Partition noise appears when a partly open channel transmits some electrons and reflects others at random. To isolate it, the variance of the transferred charge is split into two parts, energy by energy. For one spin-resolved channel with transmission probability $T$, each attempt (one chance for an electron to cross at energy $E$) has variance

$$\underbrace{T\,[f_L(1-f_L)+f_R(1-f_R)]}_{\text{thermal}}+\underbrace{T(1-T)(f_L-f_R)^2}_{\text{excess}},$$

where $f_L$ and $f_R$ are the Fermi occupations of the left and right reservoirs. The curves evaluate this for coherent, non-interacting electrons and energy-independent $T=1/2$.

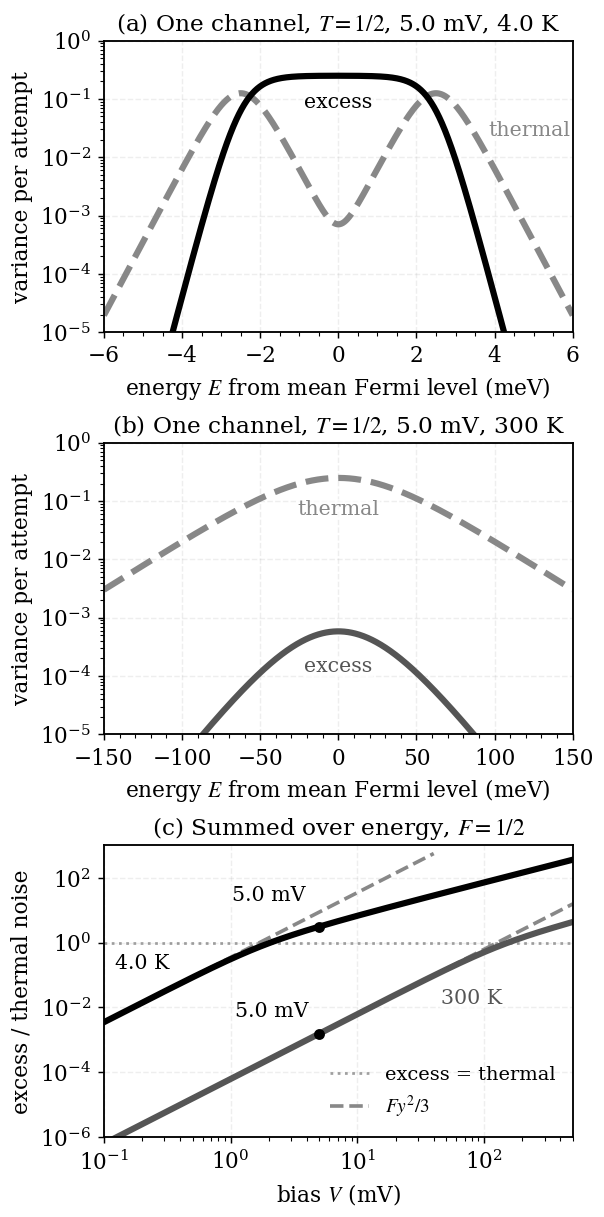

**What is drawn**

Three panels are stacked vertically. The upper two show variance per attempt against energy, measured from the mean Fermi level. Their logarithmic vertical axes both run from $10^{-5}$ to 1. The thermal part is a dashed grey curve, the excess part a solid one. The bias is 5.0 mV in both.

Panel (a), at 4.0 K, spans ±6 meV. The thermal curve has two equal peaks, one at each reservoir's Fermi level, with a deep valley between them. The excess curve is a flat-topped block filling that valley, about 0.25 high. Its sides cross the thermal curve just inside the two peaks, then plunge more steeply than the thermal tails.

Panel (b), at 300 K, spans ±150 meV. The two thermal peaks have merged into one broad hump, about 0.25 high. Far below it lies a single, narrower excess hump, peaking near $5.8\times10^{-4}$. It falls to $10^{-4}$ near ±52 meV, where the thermal curve is at 0.10, and leaves the panel at $10^{-5}$ near ±86 meV, where the thermal curve is at 0.033.

Panel (c) sums over energy and plots excess divided by thermal noise against bias, from 0.1 to 500 mV, with both axes logarithmic. Two solid curves rise from left to right, the 4.0 K curve well above the 300 K one. Each starts along a dashed straight line, then bends below it to a gentler slope. A dotted horizontal line marks equal contributions; the curves cross it near 2 and 150 mV. A black dot on each curve marks 5.0 mV.

**What it means**

The thermal part records uncertainty about whether a reservoir state is filled, so it lives at the Fermi levels. Bias moves its peaks apart without changing their total area, $2Tk_B\Theta$, where $\Theta$ is the temperature. The excess part needs the two occupations to differ. On the flat top in (a), one side is almost surely filled and the other almost surely empty. What remains is a fair coin toss, with variance $1/4$.

The area of that block gives the upper dot in (c). Its effective width is the bias window less $2k_B\Theta$, because the edges are rounded: $5.00-0.69=4.31$ meV. The excess area is therefore $0.25\times4.31=1.08$ meV, against a thermal area of $k_B\Theta=0.345$ meV. The ratio is 3.1.

Panel (b) gives a picture to the factor $1/3$ in the small-bias law $Fy^2/3$, the dashed lines in (c). Here $y=eV/2k_B\Theta$, with $V$ the bias, and $F=1-T$ is the Fano factor of this channel. Compare how far the two humps fall from their peaks. By 52 meV the solid curve has dropped about 0.8 decade and the dashed one 0.4; by 86 meV, 1.8 and 0.9. Twice the drop on a logarithmic axis is the mark of a square: the excess hump has the shape of the thermal hump squared. This is because, at small bias, $f_L-f_R$ is proportional to $f(1-f)$, the thermal shape, and the excess contains its square.

Squaring narrows the hump: relative to its own peak height, it has only $2/3$ of the thermal hump's area. The peak heights in (b) have the ratio $5.8\times10^{-4}/0.25=0.0023$, which is $Fy^2/2$. The ratio of areas is therefore

$$\frac{Fy^2}{2}\times\frac23=\frac{Fy^2}{3}\approx0.0016,$$

the height of the lower dot in (c).

Because only $y$ enters the ratio, the two solid curves have the same shape, shifted horizontally by the temperature ratio, 75. Hence the crossings at 2 and 150 mV. At the higher bias, constant transmission, elastic transport and unheated reservoirs would need fresh justification. Cooling provides the same separation of Fermi levels, measured in thermal widths, at a few millivolts.